# Choosing the radius of a 0.5 W heater on a chip

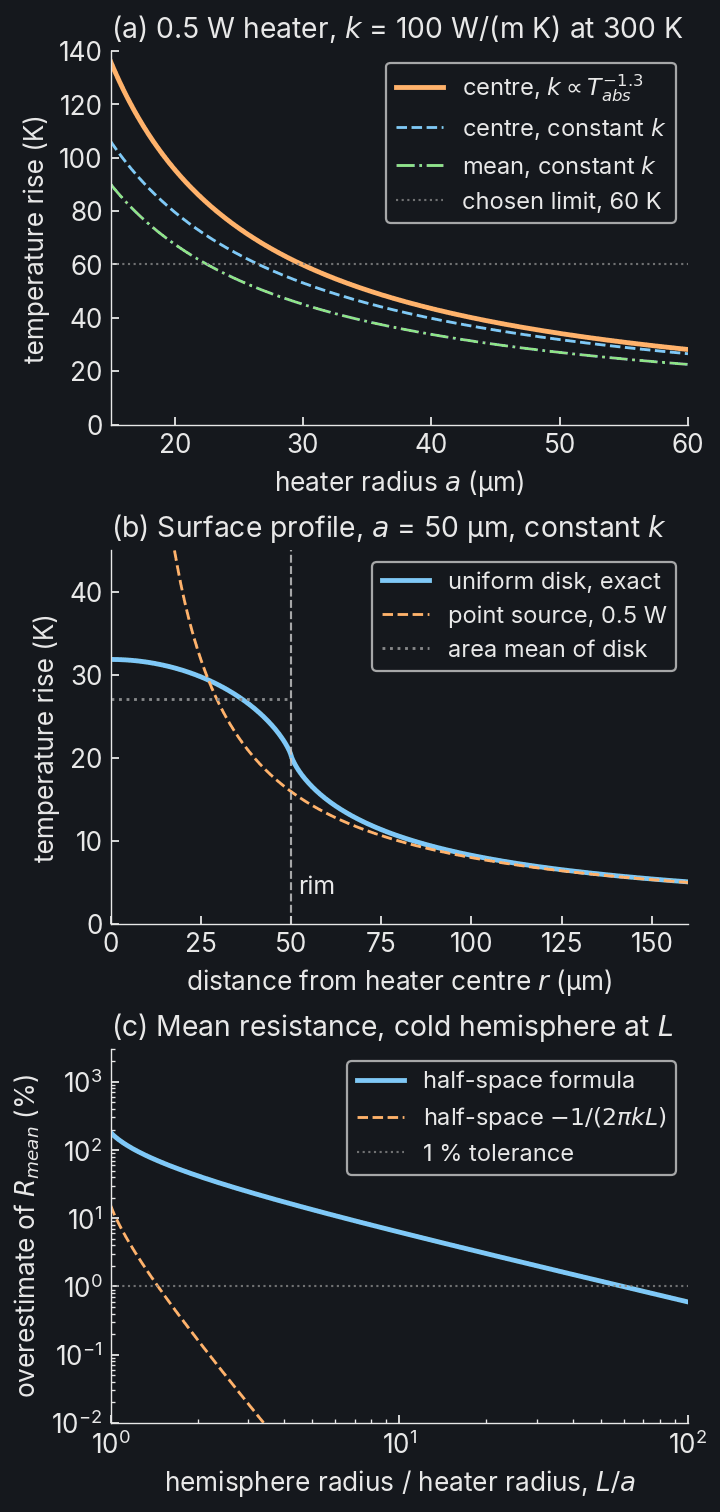

The model is a uniformly heated disk on a thick block, with 300 K far away and no heat leaving the rest of the surface. The hottest point must stay within 60 K of the distant material.

1. **In (a), the limit line meets three curves at three radii.** The green crossing, near 22 µm, is too hopeful twice over: green follows the average instead of the centre, and it holds conductivity constant. Go straight up from there to the orange curve, which corrects both: the centre is already more than 80 K warm. The radius to choose is where orange meets the dotted line, or anything to its right.

2. **Orange pulls away from dashed blue towards small radii.** In a silicon-like material, conductivity drops as temperature rises, so a hotter heater also has a poorer path for its heat. Shrinking the heater therefore costs more than the $1/a$ law of constant conductivity predicts, where $a$ is the radius.

3. **In (b), the blue profile stays above its mean out to about 37 µm of the 50 µm radius.** That is $(37/50)^2 \approx 0.55$ of the area, so more than half the heater runs hotter than its average. The centre has heated material on all sides; the rim has it on one.

4. **Beyond about two radii, the disk and point-source curves nearly merge.** Out there only the total power counts. A neighbour 150 µm away warms by about 5 K, and a larger heater won't spare it. Use distance or lower power for that.

5. **In (c), the solid curve falls slowly, yet the stakes are small.** Suppose a perfectly cold hemisphere lies 1 mm away. Divide 1 mm by your radius from step 1 and read the solid curve there: ignoring the cold surface overestimates the mean resistance by only about 2 %. Most of the resistance sits close to the heater, so radius is the stronger control.

Choose a radius above the orange crossing if a bonding layer separates heater and block: its extra temperature drop isn't included.